# A wrong error estimate for the Murray–Handy–Laming radial rule

The attempt on this page is **wrong**: it treats the Euler–Maclaurin series as convergent and trusts its $h^6$ term on a grid with few points across the 1s core.

## Rule and conventions

We want $I=\int_0^\infty r^2f(r)\,dr$, where $f$ is smooth on $[0,\infty)$ and decays exponentially together with all its derivatives. For a length $R$ and a positive integer $m$, the map $r=Rx^m/(1-x)^m$ gives

$$I=\int_0^1F\,dx,\qquad F(x)=mR^3x^{3m-1}(1-x)^{-3m-1}f(r(x)).$$

At $x=0$, $F$ and its derivatives through order $3m-2$ vanish. At $x=1$, the decay of $f$ makes all orders vanish. The trapezoid sum with $N$ interior points and its error are

$$T=h\sum_{i=1}^{N}F(ih),\qquad h=\frac1{N+1},\qquad E=T-I.$$

With $c_j=F^{(j)}(0)/j!$ and the Riemann zeta function $\zeta$, the Euler–Maclaurin series for $E$ has the terms

$$a_k=2(-1)^k\zeta(2k)\,(2k-1)!\,c_{2k-1}\left(\frac h{2\pi}\right)^{2k}.\tag{1}$$

Take $m=2$. Then $c_1=c_3=0$, $c_5=2R^3f(0)$ and $c_7=2R^3[28f(0)+Rf'(0)]$, so the series starts with

$$a_3=-\frac{R^3f(0)}{126}h^6,\qquad a_4=\frac{R^3[28f(0)+Rf'(0)]}{120}h^8.$$

Our example is the hydrogen 1s density in atomic units, $f=4\pi|\psi_{1s}|^2=4e^{-2r}$, with $I=1$ and $R$ = 1 bohr. Expanding $F$ gives $c_5=8$, $c_7$ = 208 and $c_9$ = 976, hence

$$a_3=-\tfrac{2}{63}h^6,\qquad a_4=\tfrac{13}{15}h^8,\qquad a_5=-\tfrac{244}{33}h^{10}.$$

## The attempt (wrong)

1. With 50 points, these terms are −1.80 × 10⁻¹², 1.89 × 10⁻¹⁴ and −6.21 × 10⁻¹⁷.
2. They alternate and shrink, so the series converges to $E$. On any grid where these three shrink, a partial sum misses $E$ by less than its last term.
3. Hence with 50 points $E$ is −1.7853 × 10⁻¹², to within 6.2 × 10⁻¹⁷. **(Wrong.)**
4. For a tolerance of 10⁻⁷, choose the smallest $N$ with $|a_3|$ below it, which is $N=8$. The terms still shrink there: $|a_4/a_3|$ is 0.34 and $|a_5/a_4|$ is 0.11. Eight points therefore integrate the density with an error of about 6 × 10⁻⁸. **(Wrong.)**

## The symptom

Carry out the sum $T$ and compare.

| $N$ | $a_3$ | $a_3+a_4+a_5$ | $E=T-1$ |
|---|---|---|---|
| 8 | −5.974 × 10⁻⁸ | −4.172 × 10⁻⁸ | −0.008033 |
| 17 | −9.334 × 10⁻¹⁰ | −8.568 × 10⁻¹⁰ | 8.223 × 10⁻⁷ |
| 30 | −3.577 × 10⁻¹¹ | −3.476 × 10⁻¹¹ | −1.141 × 10⁻⁹ |
| 50 | −1.804 × 10⁻¹² | −1.785 × 10⁻¹² | −1.790 × 10⁻¹² |

The eight-point sum misses the tolerance by a factor of 8.0 × 10⁴. The failure also shows without knowledge of $I$. Going from 8 to 17 points halves $h$, so the $h^6$ law predicts that $T$ changes by $\frac{63}{64}|a_3|$, or 5.9 × 10⁻⁸. It changes by 0.0080.

## The faulty line

Step 2 is false. Three shrinking terms do not establish convergence, and this series diverges for every $h>0$.

Suppose it converged for some $h$. Its terms would be bounded, and since $\zeta(2k)>1$, equation (1) would give

$$|c_{2k-1}|\le C\,\frac{(2\pi/h)^{2k}}{(2k-1)!}$$

for some constant $C$. The odd part $[F(x)-F(-x)]/2$ would then be an entire function. But

$$F(x)=8x^5(1-x)^{-7}\exp\left[-\frac{2x^2}{(1-x)^2}\right]$$

has an essential singularity at $x=1$ in the complex plane, where $F(-x)$ is analytic. The odd part keeps that singularity, a contradiction.

## The mended derivation

The periodic continuation of $F$ is continuous and piecewise smooth, so its Fourier series converges absolutely. Summing it over the nodes keeps the harmonics whose index is a multiple of $N+1$. The constant term is $I$, which leaves

$$E=2\sum_{p=1}^\infty\int_0^1F\cos(\omega_px)\,dx,\qquad \omega_p=\frac{2\pi p}{h}.\tag{2}$$

Let $G$ be $F$ or any of its derivatives. Since $\sin\omega_p=0$ and $G'(1)=0$, two integrations by parts give

$$\int_0^1G\cos(\omega_px)\,dx=-\frac{G'(0)}{\omega_p^2}-\frac1{\omega_p^2}\int_0^1G''\cos(\omega_px)\,dx.$$

Applying this $n$ times and summing over $p$ produces the terms (1) and a remainder:

$$E=\sum_{k=1}^n a_k+Q_n,\qquad Q_n=2(-1)^n\sum_{p=1}^\infty\omega_p^{-2n}\int_0^1F^{(2n)}\cos(\omega_px)\,dx,$$

$$|Q_n|\le 2\zeta(2n)\left(\frac h{2\pi}\right)^{2n}\int_0^1\left|F^{(2n)}\right|dx.$$

Setting $n=4$ gives the correct statement for $m=2$:

$$E=-\frac{R^3f(0)}{126}h^6+O(h^8)\qquad\text{as }h\to0\text{ at fixed }f\text{ and }R.$$

The limit is $h\to0$ at fixed $n$, whereas step 2 took $n\to\infty$ at fixed $h$. The $a_k$ are set by derivatives at $x=0$, while $Q_n$ depends on $F$ over the whole interval, so small terms do not bound the remainder.

The 1s peak of $F$ has a full width at half maximum of 0.17 in $x$. That is 8.8 steps with 50 points and 1.5 steps with eight. On the eight-point grid the $p=1$ term of (2), the Fourier component of $F$ at the grid period, is −0.00803. It accounts for $E$ to within one percent.

## Size of the error

With 50 points and $R$ = 1 bohr, the quadrature error is −1.790 × 10⁻¹² electrons. The $h^6$ term overestimates its magnitude by 0.79%. The three-term sum leaves a remainder $Q_5$ of −4.8 × 10⁻¹⁵, which is 0.27% of $|E|$ and 77 times the uncertainty claimed in step 3.

On this grid the slip yields a false error bar. Carried to eight points, it underestimates $|E|$ by a factor of 1.3 × 10⁵ and selects a grid that fails the tolerance. The direct sums show that the 30-point and 50-point grids meet it.

Compared with the directly summed error $|E|$, the estimates $|a_3|$ and $|a_3+a_4+a_5|$ are accurate at 50 points but too small by orders of magnitude on coarse grids. The plot shows all three against $N$ for the 1s density, with $m=2$ and $R$ = 1 bohr. Both estimates are already below the tolerance of 10⁻⁷ at eight points, whereas $|E|$ still exceeds it at 17 points.

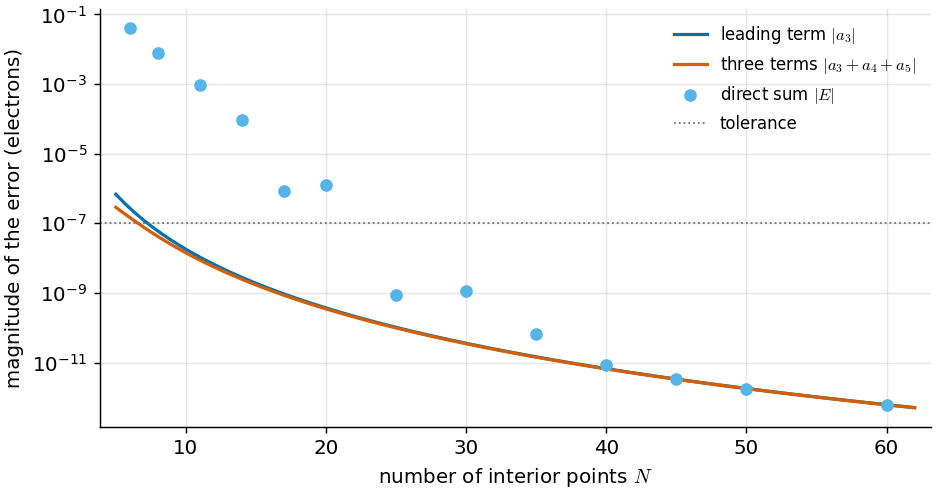

